\section*{Radius of curvature under angle-dependent etch cycles}

\subsection*{1. Geometry and premises}

A long recess in a carbon hard mask is etched in cycles by oxygen radicals and directional ions. We follow a smooth arc of its cross-section and find how each cycle changes the radius of curvature, first with three tangent lines and then for the whole arc.

Conventions: $x$ is horizontal and $z$ points down, along the flight of the ions. The unit normal $\mathbf n$ points from the gas into the carbon. It makes the angle $\theta$ with the unit vector $\mathbf e_z$, counted positive towards $+x$. In components $(x,z)$ the normal and the unit tangent are
\begin{equation}\label{eq:frame}
\mathbf n=(\sin\theta,\cos\theta),\qquad \mathbf t=(\cos\theta,-\sin\theta),\qquad \mathbf n'=\mathbf t,\qquad \mathbf t'=-\mathbf n .
\end{equation}
A prime means $\partial/\partial\theta$. The floor of the recess is at $\theta=0$. With the arc length $\ell$ increasing along $\mathbf t$, the radius of curvature is $\rho=\partial\ell/\partial\theta$. It is positive for a pit, that is, for a surface that is hollow as seen from the gas. Rounding means an increase of $\rho$.

Premises:
\begin{itemize}
\item[P1.] The solid is homogeneous, and the profile does not vary along the recess.
\item[P2.] The surface advances along $\mathbf n$ by $V(\theta)$ per cycle. The function $V$ is smooth and is the same at every place and in every cycle. The advance is spread evenly over the cycle, so the cycle number $N$ may be treated as continuous.
\item[P3.] The arc covers $|\theta|\le\theta_m<\pi/2$ and has $0<\rho<\infty$, so $\theta$ labels its points.
\item[P4.] Nothing overhangs the arc, and no other part of the surface runs into it.
\end{itemize}

Model of one cycle. The radicals reach all points of the arc equally. They remove a thickness $i$ and leave the surface oxidised. The ions arrive as a parallel beam with fluence $\Phi$ per cycle, so a surface element tilted by $\theta$ receives $\Phi\cos\theta$ ions per unit area. Each ion removes the same volume $\Omega$ of oxidised carbon, whatever its angle of incidence. The oxidised carbon is not exhausted, and ions remove no unoxidised carbon. These assumptions give the cosine law
\begin{equation}\label{eq:cos}
V(\theta)=i+v\cos\theta,\qquad v=\Omega\Phi .
\end{equation}
The isotropic part $i$ and the directional amplitude $v$ are both lengths.

\subsection*{2. Tangent lines advance by $V$}

Let $\mathbf r(\theta,N)$ be the point of the arc whose normal has the angle $\theta$. Define the support function
\begin{equation}
h(\theta,N)=\mathbf r\cdot\mathbf n .
\end{equation}
It is the signed distance from the origin to the tangent line with normal $\mathbf n$, and we call it the offset of that line.

Differentiate with respect to $N$ at fixed $\theta$. The vector $\mathbf n$ is then constant. The point $\mathbf r$ may slide along the surface, but it stays on it, so the normal component of its velocity is $V$ by P2. Hence $\partial h/\partial N=V$, and
\begin{equation}\label{eq:h}
h(\theta,N)=h(\theta,0)+N\,V(\theta).
\end{equation}
Each tangent line moves parallel to itself, independently of the others. A finite set of tangent lines is therefore a closed model: its motion needs no information on the rest of the arc.

\subsection*{3. The three-line model}

Two non-parallel lines carry no shape. Whatever distances they advance, one translation of the plane reproduces both advances. Three lines have three offsets. A translation absorbs two of them, and the third is a size. Three is thus the smallest number of lines that can show rounding.

Take the tangents at $\theta_-=\theta_0-\Delta$, $\theta_0$ and $\theta_+=\theta_0+\Delta$, all on the arc, so that $0<\Delta<\pi/2$. Subscripts $-,0,+$ mark values at these angles. A circle with centre $\mathbf c=(c_x,c_z)$ and radius $R$ touches line $j$ from the gas side when $\mathbf c\cdot\mathbf n_j+R=h_j$. For all three lines,
\begin{equation}\label{eq:system}
\begin{pmatrix}1&\sin\theta_-&\cos\theta_-\\ 1&\sin\theta_0&\cos\theta_0\\ 1&\sin\theta_+&\cos\theta_+\end{pmatrix}
\begin{pmatrix}R\\ c_x\\ c_z\end{pmatrix}
=\begin{pmatrix}h_-\\ h_0\\ h_+\end{pmatrix}.
\end{equation}
The determinant is $-2\sin\Delta\,(1-\cos\Delta)\neq0$, so the circle is unique. Its radius $R$ is the model's radius of curvature. Equivalently, the model represents $h$ by the three basis functions $1$, $\sin\theta$ and $\cos\theta$. The first carries the size and the other two carry the position.

To solve, use $\mathbf n_\pm=\mathbf n_0\cos\Delta\pm\mathbf t_0\sin\Delta$, which gives $\mathbf n_++\mathbf n_-=2\mathbf n_0\cos\Delta$. Add the outer rows and subtract $2\cos\Delta$ times the middle row. The centre drops out:
\begin{equation}\label{eq:R}
R=\frac{h_++h_--2h_0\cos\Delta}{2(1-\cos\Delta)} .
\end{equation}
The middle row and the difference of the outer rows then fix the centre:
\begin{equation}\label{eq:centre}
\mathbf c\cdot\mathbf n_0=h_0-R,\qquad \mathbf c\cdot\mathbf t_0=\frac{h_+-h_-}{2\sin\Delta}.
\end{equation}
A translation by $\mathbf a$ adds $\mathbf a\cdot\mathbf n_j$ to each offset. It shifts $\mathbf c$ by $\mathbf a$ and leaves $R$ unchanged, so $R$ does not depend on the origin.

\subsection*{4. Closed-form solution}

Equation \eqref{eq:R} is linear in the offsets, and by \eqref{eq:h} the offsets are linear in $N$. Thus $R(N)=R(0)+N\,\delta R$, with the gain per cycle
\begin{equation}\label{eq:dR}
\delta R=\frac{V_++V_--2V_0\cos\Delta}{2(1-\cos\Delta)}
=V_0+\frac{V_+-2V_0+V_-}{2(1-\cos\Delta)} .
\end{equation}
The gain is the local advance plus a second difference of the advance over angle. It does not depend on the starting shape.

Now insert the cosine law. The column $(V_-,V_0,V_+)$ equals $i$ times the first column of the matrix in \eqref{eq:system} plus $v$ times the third. The solution can be read off:
\begin{equation}\label{eq:sol}
R(N)=R(0)+N\,i,\qquad \mathbf c(N)=\mathbf c(0)+N\,v\,\mathbf e_z .
\end{equation}
The isotropic part enlarges the circle about its centre. The directional part lowers the centre and leaves the radius alone. Neither $\theta_0$ nor $\Delta$ appears.

To see how $v$ cancels, set $\theta_0=0$. The floor line is $z=h_0$, and the flank lines are $\pm x\sin\Delta+z\cos\Delta=h_\pm$. The flanks cut from the floor line a segment of length
\begin{equation}
L=\frac{h_++h_-}{\sin\Delta}-2h_0\cot\Delta=2R\tan\frac{\Delta}{2}.
\end{equation}
Lowering the floor line by $v$ between fixed flanks shortens the segment by $2v\cot\Delta$. Advancing each flank by $v\cos\Delta$ lengthens it by $2v\cos\Delta/\sin\Delta$, which is the same amount. The isotropic part has no such balance: it adds $2i\tan(\Delta/2)$ to $L$ in each cycle.

\subsection*{5. The general rule}

Return to the whole arc. By the definition of $\rho$, $\mathbf r'=\rho\,\mathbf t$. Differentiate $h=\mathbf r\cdot\mathbf n$ twice and use \eqref{eq:frame}:
\begin{equation}
h'=\mathbf r\cdot\mathbf t,\qquad h''=\rho-\mathbf r\cdot\mathbf n .
\end{equation}
The point and its radius of curvature follow from $h$:
\begin{equation}\label{eq:rho}
\mathbf r=h\,\mathbf n+h'\,\mathbf t,\qquad \rho=h+h'' .
\end{equation}
Insert \eqref{eq:h}. This gives the radius-of-curvature rule,
\begin{equation}\label{eq:rule}
\rho(\theta,N)=\rho(\theta,0)+N\,G(\theta),\qquad G=V+V'' .
\end{equation}
The radii compared are those at equal normal angle. No expansion in $V/\rho$ was made, so the rule holds for finite advances as long as P1--P4 hold. By \eqref{eq:rho}, the point with normal angle $\theta$ travels on a straight line, with the displacement per cycle
\begin{equation}\label{eq:step}
\delta\mathbf r=V\,\mathbf n+V'\,\mathbf t .
\end{equation}

For the cosine law $V''=-v\cos\theta$, and $\mathbf n\cos\theta-\mathbf t\sin\theta=\mathbf e_z$. Therefore
\begin{equation}\label{eq:main}
G=i,\qquad \delta\mathbf r=i\,\mathbf n+v\,\mathbf e_z .
\end{equation}
After $N$ cycles the arc is the parallel curve of the starting arc at distance $Ni$, lowered by $Nv$. The directional part moves the profile without rounding it.

The converse also holds. If every radius on the arc gains the same amount $i$, then $V+V''=i$, whose general solution is $V=i+v\cos\theta+w\sin\theta$. Mirror symmetry about the beam sets $w=0$. Among even laws, a uniform gain thus singles out the cosine law.

Consequence for roughness. Write the surface as a single-valued graph $z=\zeta(x,N)$, with slope $\partial_x\zeta=-\tan\theta$. A normal advance $V$ is a vertical advance $V/\cos\theta$, so the cosine law reads
\begin{equation}
\partial_N\zeta=v+i\sqrt{1+(\partial_x\zeta)^2}.
\end{equation}
This form needs no assumption on the sign of the curvature. The substitution $\zeta\to\zeta+Nv$ removes $v$ from it. With $i=0$, a rough unshadowed surface is carried down with its roughness unchanged.

\subsection*{6. Model and general rule compared}

Take a single angular mode, $V=\cos m\theta$, of unit amplitude. The general rule gives $G=(1-m^2)\cos m\theta$. Equation \eqref{eq:dR} gives
\begin{equation}
\delta R=\lambda_m\cos m\theta_0,\qquad \lambda_m=\frac{\cos m\Delta-\cos\Delta}{1-\cos\Delta}.
\end{equation}
Here $\lambda_0=1$ and $\lambda_1=0$, equal to $1-m^2$ at every spacing. These are the two modes in the cosine law, which explains why \eqref{eq:sol} and \eqref{eq:main} agree without a limit. The next mode has $\lambda_2=-1-2\cos\Delta$, against $-3$. For each $m$, $\lambda_m\to1-m^2$ as $\Delta\to0$.

For an arbitrary smooth function $f$, put $g(u)=f(\theta_0+u)+f(\theta_0-u)$, which has zero slope at $u=0$. Two integrations by parts give
\begin{equation}
\int_0^\Delta\sin(\Delta-u)\left(g+\frac{d^2g}{du^2}\right)du=g(\Delta)-g(0)\cos\Delta .
\end{equation}
With $f=h$ the right side is the numerator of \eqref{eq:R}, and with $f=V$ it is that of \eqref{eq:dR}. Hence
\begin{equation}\label{eq:mean}
R=\int_{-\Delta}^{\Delta}K(u)\,\rho(\theta_0+u)\,du,\qquad
\delta R=\int_{-\Delta}^{\Delta}K(u)\,G(\theta_0+u)\,du,
\end{equation}
with the weight
\begin{equation}
K(u)=\frac{\sin(\Delta-|u|)}{2(1-\cos\Delta)} .
\end{equation}
This weight is non-negative and even, and its integral is 1. The model radius is a weighted mean of the true radii between the outer lines. Its gain is the same mean of $V+V''$, and so lies between the least and the greatest value of $G$ in that window.

The second moment of $K$ is $\Delta^2/(1-\cos\Delta)-2=\Delta^2/6+O(\Delta^4)$. Expanding $G$ under the integral gives the leading difference between model and rule:
\begin{equation}\label{eq:exp}
\delta R=G(\theta_0)+\frac{\Delta^2}{12}\,G''(\theta_0)+O(\Delta^4).
\end{equation}

\subsection*{7. Numbers for the cosine law}

All parameters are assumed values of a model mask, and the results belong to that model. Assume $i=0.1$ nm and $v=0.4$ nm. Assume as starting profile the bottom of an ellipse centred on the origin, with horizontal semi-axis $A=30$ nm and vertical semi-axis $B=20$ nm, and take $\theta_m=\pi/3$. Maximising $\mathbf r\cdot\mathbf n$ over the ellipse and applying \eqref{eq:rho} gives
\begin{equation}\label{eq:ell}
h(\theta,0)=\sqrt{A^2\sin^2\theta+B^2\cos^2\theta},\qquad \rho(\theta,0)=\frac{A^2B^2}{h(\theta,0)^3}.
\end{equation}
Since $A>B$, the radius falls from the floor to the ends of the arc.

Choose $\theta_0=0$ and $\Delta=\pi/3$. By symmetry $h_+=h_-$ and $c_x=0$, and \eqref{eq:R} and \eqref{eq:centre} reduce to $R=2h_+-h_0$ and $c_z=h_0-R$. The table shows the start and the state after $N=40$ cycles, with each term of \eqref{eq:cos} taken alone and with both. The first four columns of numbers come from the three lines, and the last two from the general rule. Lengths are in nm.

\begin{center}
\begin{tabular}{lrrrrrr}
 & $h_0$ & $h_\pm$ & $R$ & $c_z$ & $\rho$ at $0$ & $\rho$ at $\pi/3$\\ \hline
start & 20.00 & 27.84 & 35.68 & $-15.68$ & 45.00 & 16.69\\
$i$ alone & 24.00 & 31.84 & 39.68 & $-15.68$ & 49.00 & 20.69\\
$v$ alone & 36.00 & 35.84 & 35.68 & $0.32$ & 45.00 & 16.69\\
both & 40.00 & 39.84 & 39.68 & $0.32$ & 49.00 & 20.69
\end{tabular}
\end{center}

In each row $R$ lies between the two true radii, as \eqref{eq:mean} requires. With both terms the floor sinks by $D=N(i+v)=20$ nm, and all three radii gain the same $Ni=4$ nm.

Define the synergy $S$ as the fraction of the floor etch per cycle that is lost when the radical step and the ion step are run separately. Here radicals alone remove $i$ and ions alone remove nothing, so
\begin{equation}\label{eq:syn}
S=\frac{v}{i+v},\qquad \rho(\theta,N)-\rho(\theta,0)=(1-S)\,D .
\end{equation}
The assumed values give $S=0.80$. To hold the gain in radius to 1 nm at the same depth, $S$ must be at least 0.95. At unchanged $v$ this means $i\le0.021$ nm, to the figures shown.

\subsection*{8. A law with higher modes: saturating removal}

Now let the oxidised carbon run short. Each radical step supplies a layer of thickness $d$, and each ion clears an area $\sigma$ of it at a random place. The uncleared fraction decays with fluence at the rate $\sigma\cos\theta$. Take the resulting advance as the law in P2:
\begin{equation}\label{eq:sat}
V=i+d\left(1-e^{-s\cos\theta}\right),\qquad s=\sigma\Phi .
\end{equation}
Set $d=v/(1-e^{-s})$, so that the floor etch per cycle and the synergy keep their previous values. The cosine law is recovered as $s\to0$ at fixed $v$. Differentiation gives
\begin{equation}\label{eq:Gsat}
G=i+d\left[1-e^{-s\cos\theta}\left(1+s\cos\theta+s^2\sin^2\theta\right)\right],
\end{equation}
\begin{equation}
G'=-d\,s^2\sin\theta\left(3\cos\theta+s\sin^2\theta\right)e^{-s\cos\theta}.
\end{equation}
At the floor, $G(0)=i+d\,[1-(1+s)e^{-s}]$. This exceeds $i$ because $e^s>1+s$, so the ion step now contributes to rounding. Away from the floor $G$ decreases with $|\theta|$, starting with $G''(0)=-3ds^2e^{-s}$.

Assume $s=1$, which gives $d=0.633$ nm. The table lists the gain per cycle in nm at $\theta_0=0$.

\begin{center}
\begin{tabular}{lcc}
$\Delta$ & three lines, \eqref{eq:dR} & two terms of \eqref{eq:exp}\\ \hline
$\pi/3$ & 0.1980 & 0.2034\\
$\pi/6$ & 0.2509 & 0.2513\\
$\pi/12$ & 0.2632 & 0.2632\\
limit $0$ & 0.2672 & 0.2672
\end{tabular}
\end{center}

The model gain approaches $G(0)$ from below, since it averages a function that peaks at the floor. Under the cosine law every entry would equal $i$. At a single spacing, the two numbers $V_0$ and $V_+=V_-$ can be matched by a cosine law with $\delta R$ in place of $i$. The departure from that law shows in the dependence of $\delta R$ on $\Delta$.

After 40 cycles the floor has sunk by the same $D$ as before, but its radius is 55.7 nm. The gain is 2.67 times that given by \eqref{eq:syn}. Synergy and depth therefore do not fix the rounding unless the angular law is specified as well.

By \eqref{eq:Gsat}, $G$ changes sign at $|\theta|=49.2^\circ$, and steeper parts of the arc sharpen. At the ends $G(\theta_m)=-0.131$ nm, and the radius there falls from 16.7 nm to 11.5 nm over the same cycles. Both $\rho(\theta,0)$ and $G$ are least at the ends, so $\rho$ first reaches zero there, at
\begin{equation}
N_*=\frac{\rho(\theta_m,0)}{-G(\theta_m)}=127.6.
\end{equation}
For the saturating law P3, and with it the rule \eqref{eq:rule} on the whole arc, holds for $N<N_*$. For the cosine law with $i\ge0$ no radius decreases. P3 is then preserved, and \eqref{eq:main} holds for as many cycles as P1, P2 and P4 do.

The normal angle $\theta$ runs in the figure from the floor to the end of the arc, and the curves give $\rho$ for the starting ellipse and after $N=40$ cycles of each law, with $i=0.1$ nm, $v=0.4$ nm and, for saturating removal, $s=1$. The cosine law raises the whole curve by $Ni=4$ nm. At the same floor depth, the saturating law rounds the floor more strongly, but its curve crosses the starting one at $\theta=49.2^\circ$, beyond which the arc has sharpened.

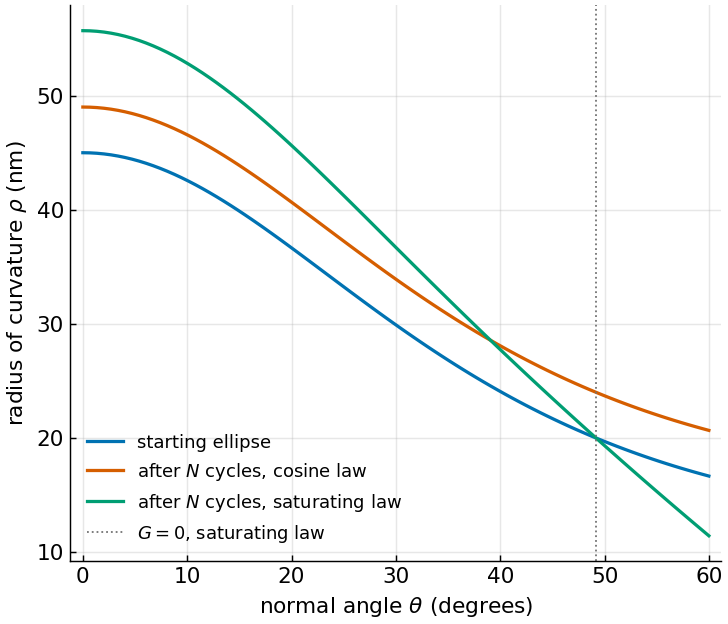

